## Linear average growth of a periodically cracking fluoride

A fluoride layer that grows by diffusion slows its own growth, because the fluorine has to cross an ever longer path. If the layer breaks each time it reaches a certain thickness, the slowing is interrupted and the fast early growth is repeated. We derive the resulting long-time law, relate the breaking thickness to the strain of a thermal cycle, and evaluate both for a model AlF$_3$ layer on an aluminium susceptor.

### Premises and conventions

A flat aluminium surface reacts with fluorine according to

$$2\,\mathrm{Al}+3\,\mathrm{F_2}\rightarrow 2\,\mathrm{AlF_3}.$$

The time $t$ counts exposure to the gas at one fixed growth temperature, and the metal is bare at $t=0$. Two thicknesses must be distinguished. The **protective thickness** $x(t)$ is that of the intact layer which currently separates the gas from the metal. The **cumulative thickness** $X(t)$ is the total volume of fluoride formed per unit area since $t=0$. It includes all cracked material, whether this stays on the surface or falls off.

The model rests on five premises.

1. The intact layer is uniform and dense, with a volume $\Omega$ per formula unit. Fluorine crosses it according to Fick's law with a constant diffusion coefficient $D$, and all fluorine that reaches the metal forms AlF$_3$.
2. The number density of mobile fluorine atoms in the layer is held at a constant value $c_g$ on the gas side and at a smaller constant value $c_m$ on the metal side. Neither the gas supply nor the interface reaction limits the rate.
3. Diffusion is quasi-steady: at each instant the concentration profile is the steady one for the current thickness, and the mobile fluorine stored in the layer is left out of the balance.
4. No fluoride is removed by evaporation or etching, the reacting area is constant, and the metal is not used up.
5. When $x$ reaches a fixed critical thickness $x_c$, the layer cracks through instantly and loses all protection. The protective thickness is reset to zero, and a new layer grows under the same conditions as the first.

### Growth within one cycle

Let $z$ be the depth below the gas side of the intact layer, so that $0\le z\le x$. By premise 3 the concentration obeys $\partial^2c/\partial z^2=0$. The solution with the boundary values of premise 2 is

$$c(z)=c_g-(c_g-c_m)\frac{z}{x},$$

and Fick's law gives the flux of fluorine atoms towards the metal,

$$J=-D\frac{\partial c}{\partial z}=\frac{D\,(c_g-c_m)}{x}.$$

Three fluorine atoms make one formula unit, which adds the volume $\Omega$. The layer therefore thickens at the rate $\Omega J/3$:

$$\frac{dx}{dt}=\frac{k}{x},\qquad k=\frac{\Omega D\,(c_g-c_m)}{3}. \tag{1}$$

This equation fixes our convention for the parabolic rate constant $k$, which has the dimension of length squared per time. Multiplying by $2x$ turns it into $d(x^2)/dt=2k$, and integration from $x=0$ gives

$$x^2=2kt. \tag{2}$$

The rate $k/x=\sqrt{k/2t}$ diverges at the start of a cycle, but the singularity is integrable, so the amount formed in any finite time is finite.

A growth cycle ends when $x=x_c$. By Eq. (2) its duration is

$$t_c=\frac{x_c^2}{2k}. \tag{3}$$

Premise 5 restores the initial state at that moment. Every later cycle thus repeats the first, lasts $t_c$ and adds $x_c$ to the cumulative thickness. The protective thickness is a periodic function of time that does not exceed $x_c$; the quantity that keeps growing is $X$.

### Summing the cycles

Write the exposure time as a whole number $N$ of completed cycles plus a fraction $s$ of the current one:

$$t=(N+s)\,t_c,\qquad N=\lfloor t/t_c\rfloor,\qquad 0\le s<1,$$

where $\lfloor\cdot\rfloor$ denotes the integer part. The completed cycles have produced $Nx_c$. The current layer has grown for a time $st_c$, so by Eqs. (2) and (3) its thickness is $\sqrt{2kst_c}=x_c\sqrt s$. Adding the two contributions,

$$X(t)=x_c\left(N+\sqrt s\right). \tag{4}$$

This function is continuous, since $N+\sqrt s$ approaches $N+1$ at the end of a cycle. It consists of identical parabolic arcs joined end to end. The joints lie at $t=Nt_c$ and $X=Nx_c$, that is, on a straight line through the origin with slope

$$\boxed{\,v=\frac{x_c}{t_c}=\frac{2k}{x_c}\,} \tag{5}$$

To show that this line governs the growth between the joints as well, subtract $vt=x_c(N+s)$ from Eq. (4). The number of cycles drops out, and completing the square gives

$$X(t)-vt=x_c\left(\sqrt s-s\right)=x_c\left[\frac14-\left(\sqrt s-\frac12\right)^2\right]. \tag{6}$$

For $0\le s<1$ we have $\sqrt s\ge s$, so the difference is not negative. The second form shows that its maximum is $x_c/4$, reached at $s=1/4$. At all times, therefore,

$$vt\le X(t)\le vt+\frac{x_c}{4}. \tag{7}$$

The departure from the straight line is periodic and does not accumulate. Dividing Eq. (7) by $vt$ and using $x_c/v=t_c$ gives

$$0\le\frac{X(t)}{vt}-1\le\frac{t_c}{4t},$$

and hence

$$\lim_{t\to\infty}\frac{X(t)}{t}=\frac{2k}{x_c}.$$

Under premises 1 to 5 the average growth is thus linear, at the rate $2k/x_c$, although each cycle is parabolic. Equation (4) also gives $X(t+t_c)-X(t)=x_c$ for every $t$, so the mean rate over any interval of length $t_c$ equals $v$, wherever the interval begins.

Each formula unit contains one aluminium atom and takes $3/2$ molecules of F$_2$. The mean numbers consumed per unit area and time are consequently

$$j_{\mathrm{Al}}=\frac{v}{\Omega},\qquad j_{\mathrm{F_2}}=\frac{3v}{2\Omega}. \tag{8}$$

### Comparison with a layer that stays intact

Without cracking, the thickness would be $x_0(t)=\sqrt{2kt}=x_c\sqrt{N+s}$, and the growth rate would tend to zero. From Eq. (4),

$$\frac{X^2-x_0^2}{x_c^2}=N(N-1)+2N\sqrt s .$$

The right side vanishes up to the first crack and is positive for all $t>t_c$. From then on the cracking surface has consumed more metal than the intact one. Dividing Eq. (7) by $x_0=x_c\sqrt{t/t_c}$ shows by how much:

$$\sqrt{\frac{t}{t_c}}\le\frac{X}{x_0}\le\sqrt{\frac{t}{t_c}}+\frac14\sqrt{\frac{t_c}{t}}. \tag{9}$$

The ratio grows without limit, as the square root of the number of cycles.

### The factor of two and the average over a surface

Just before it cracks, the layer grows at the rate $k/x_c$, the lowest rate of the cycle. Equation (5) is twice this value, because the mean includes the fast growth of the thin layer: by Eq. (2), half of a cycle's product forms in the first quarter of its duration.

The same factor follows from an average over area. Consider a surface made of many independent patches with equal $k$ and $x_c$, with no lateral transport between them. Define the age $a$ of a patch as the exposure time since it last cracked, and suppose that the ages are distributed uniformly between $0$ and $t_c$. As time passes, all ages advance by the same amount modulo $t_c$, so the distribution stays uniform.

The fraction of the area with ages in an interval $da$ is $da/t_c$. Equation (1) gives $da=x\,dx/k$, so the protective thickness has the probability density

$$p(x)=\frac{x}{kt_c}=\frac{2x}{x_c^2},\qquad 0\le x\le x_c .$$

The area averages of the thickness and of the local growth rate are

$$\langle x\rangle=\int_0^{x_c}x\,p(x)\,dx=\frac{2x_c}{3},\qquad \left\langle\frac kx\right\rangle=\int_0^{x_c}\frac{2k}{x_c^2}\,dx=\frac{2k}{x_c}. \tag{10}$$

Such a surface takes up fluorine at a constant rate at every instant, while its mean protective thickness stays fixed. The two statements are consistent: a fraction $1/t_c$ of the area cracks per unit time and gives up a thickness $x_c$, so intact fluoride is lost at the rate $x_c/t_c=v$ at which it is formed. A constant rate of uptake therefore does not imply control by an interface reaction, since here every patch is controlled by diffusion.

### The role of complete and regular failure

Premise 5 contains two conditions, that all protection is lost and that the breaking thickness is the same each time. Each can be relaxed while premises 1 to 4 are kept.

Suppose first that every crack leaves an intact inner layer of thickness $x_r$, with $0\le x_r<x_c$. Each cycle after the first then runs from $x_r$ to $x_c$. It produces $x_c-x_r$, and by Eq. (1) it lasts $(x_c^2-x_r^2)/2k$. The first cycle does not affect the long-time limit, so the mean rate is

$$v_r=\frac{2k\,(x_c-x_r)}{x_c^2-x_r^2}=\frac{2k}{x_c+x_r}. \tag{11}$$

This falls from $2k/x_c$ at $x_r=0$ towards $k/x_c$ as $x_r$ approaches $x_c$. For a given $x_c$, complete loss of protection gives the highest rate of this family.

Suppose instead that the loss is complete, but that the breaking thicknesses $x_1,x_2,\dots$ are independent positive random variables with a common distribution of mean $\mu$ and finite variance $\delta^2$. At the $N$th crack the cumulative thickness and the elapsed time are

$$X_N=\sum_{i=1}^N x_i,\qquad t_N=\frac{1}{2k}\sum_{i=1}^N x_i^2 .$$

Since $X$ increases with time, for $t_N\le t<t_{N+1}$ the ratio $X/t$ lies between $X_N/t_{N+1}$ and $X_{N+1}/t_N$. By the strong law of large numbers, $X_N/N\to\mu$ and $t_N/N\to(\mu^2+\delta^2)/2k$ with probability one. Both bounds thus have the same limit, and

$$\lim_{t\to\infty}\frac Xt=\frac{2k\mu}{\mu^2+\delta^2}. \tag{12}$$

The average growth remains linear. Scatter at fixed $\mu$ lowers the rate, because a cycle's product is proportional to $x_i$ while its duration is proportional to $x_i^2$. For $\delta=0$ we recover Eq. (5).

### The critical thickness set by thermal cycling

To obtain $x_c$ for a susceptor we add three mechanical premises.

6. The layer grows free of stress at the growth temperature. It is isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$, and its outer face is free of traction.
7. The layer is bonded to a substrate that imposes its own free thermal strain on it. The linear expansion coefficients, $\alpha_s$ for the substrate and $\alpha_f$ for the fluoride, are constants, as are $E$ and $\nu$.
8. The layer breaks and loses all protection when its elastic energy per unit area reaches an effective fracture energy $\Gamma$.

Let the susceptor cool by $\Delta T>0$, and count tensile strain and stress as positive. The substrate changes its length by the fraction $-\alpha_s\Delta T$, whereas a free layer would change by $-\alpha_f\Delta T$. The difference is the elastic strain of the layer in each of the two directions in its plane:

$$\varepsilon=-(\alpha_s-\alpha_f)\,\Delta T. \tag{13}$$

For $\alpha_s>\alpha_f$ the cooled layer is compressed. The two in-plane stresses have a common value $\sigma$ and the normal stress vanishes, so Hooke's law reads $\varepsilon=(\sigma-\nu\sigma)/E$, or

$$\sigma=M\varepsilon,\qquad M=\frac{E}{1-\nu}.$$

Each in-plane direction contributes $\sigma\varepsilon/2$ to the energy density. The elastic energy per unit area is therefore $U=M\varepsilon^2x$. The stress does not depend on the thickness, but the stored energy is proportional to it, and premise 8 selects the thickness at which $U=\Gamma$:

$$x_c=\frac{\Gamma}{M(\alpha_s-\alpha_f)^2\Delta T^2}. \tag{14}$$

Substitution in Eq. (5) gives

$$v=\frac{2kM(\alpha_s-\alpha_f)^2\Delta T^2}{\Gamma}. \tag{15}$$

At a fixed growth temperature, and hence fixed $k$, this rate is proportional to the square of the temperature swing.

The strain of Eq. (13) is present when the susceptor is cold, so a layer that passes $x_c$ during an exposure survives until the next cooling. We account for this by changing the timing in premise 5. Let each thermal cycle consist of an exposure of duration $\tau$, followed by cooling and reheating without growth. The layer then breaks at the $n$th cooling after its birth, where $n$ is the smallest integer with $n\tau\ge t_c$. Its thickness at that moment is

$$x_*=\sqrt{2kn\tau}.$$

The history is again a sequence of identical parabolic arcs. Equations (4) to (9) therefore hold with $x_*$ in place of $x_c$ and $n\tau$ in place of $t_c$, and the mean rate is

$$v_*=\frac{2k}{x_*}=\sqrt{\frac{2k}{n\tau}}. \tag{16}$$

The definition of $n$ implies $t_c\le n\tau<t_c+\tau$. Since $v_*/v=\sqrt{t_c/n\tau}$, it follows that

$$\frac{1}{\sqrt{1+\tau/t_c}}<\frac{v_*}{v}\le 1. \tag{17}$$

Thus $v_*$ tends to $2k/x_c$ as $\tau/t_c\to0$. For $\tau\ge t_c$ the layer breaks at every cooling, so that $n=1$ and $v_*=\sqrt{2k/\tau}$, independent of $x_c$.

### Numerical illustration: AlF₃ on an aluminium susceptor

An aluminium susceptor is exposed to fluorine at 700 K for $\tau$ = 7200 s in each thermal cycle and is then cooled to 300 K, so that $\Delta T$ = 400 K. For aluminium we use the compiled expansion coefficient $\alpha_s$ = 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL), assumed constant over this interval in accordance with premise 7.

The fluoride is a model layer with the following assumed parameters, and the results below are those of this model.

| Assumed parameter | Value |
|---|---|
| Rate constant $k$ at the growth temperature | 1 nm²/s |
| Expansion coefficient $\alpha_f$ | 10 ppm/K |
| Young's modulus $E$ | 120 GPa |
| Poisson ratio $\nu$ | 0.2 |
| Effective fracture energy $\Gamma$ | 2 J/m² |
| Volume per formula unit $\Omega$ | 0.05 nm³ |

The biaxial modulus is $M$ = 150 GPa. By Eq. (13), cooling compresses the layer by 0.524 %, which produces a compressive stress of 786 MPa. Equation (14) gives the critical thickness $x_c$ = 486 nm, and Eq. (3) the growth time $t_c$ = 1.18 × 10⁵ s. The mean rate of Eq. (5) is $v$ = 0.00412 nm/s.

The time $t_c$ corresponds to 16.4 exposures, so the layer breaks once every $n$ = 17 thermal cycles, at the thickness $x_*$ = 495 nm. Equation (16) gives $v_*$ = 0.00404 nm/s, or 29.1 nm of fluoride per thermal cycle. The ratio $v_*/v$ = 0.981 lies between the lower bound 0.971 of Eq. (17) and unity.

A kink in the cumulative thickness $X$ marks each crack, once every 17 thermal cycles, where the fast early growth starts again. The figure shows $X$ against the number of thermal cycles $m=t/\tau$ for $k$ = 1 nm²/s, $\tau$ = 7200 s and $x_*$ = 495 nm: its identical parabolic arcs stay between the straight lines $v_*t$ and $v_*t+x_*/4$, as Eq. (7) requires. The thickness $x_0$ of a layer that stays intact coincides with $X$ up to the first crack and then falls ever further behind.

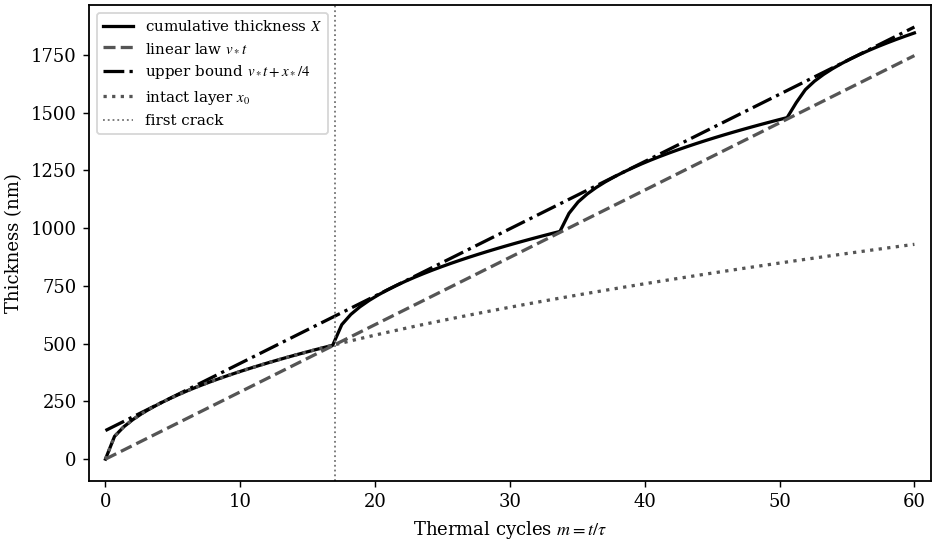

The next table compares the cumulative thickness from Eq. (4), evaluated with $x_*$ and $n\tau$, with the linear law and with a layer that stays intact. After $m$ thermal cycles the exposure time is $t=m\tau$.

| Thermal cycles $m$ | Cracks $N$ | $X$ (nm) | $v_*t$ (nm) | $x_0$ (nm) |
|---|---|---|---|---|
| 10 | 0 | 379 | 291 | 379 |
| 50 | 2 | 1470 | 1455 | 849 |
| 200 | 11 | 5875 | 5821 | 1697 |
| 1000 | 58 | 29146 | 29104 | 3795 |

In each row $X$ exceeds $v_*t$ by less than $x_*/4$ = 124 nm, in agreement with Eq. (7). By Eq. (8) the surface consumes on average 1.21 × 10¹⁷ molecules of F$_2$ per square metre and second of exposure. With an atomic mass $m_{\mathrm{Al}}$ = 26.98 amu, the mass of aluminium converted per unit area, $m_{\mathrm{Al}}X/\Omega$, is 26.1 g/m² after 1000 thermal cycles. This is 7.68 times the amount converted under an intact layer in the same time, although the protective layer has at no moment been thicker than 495 nm.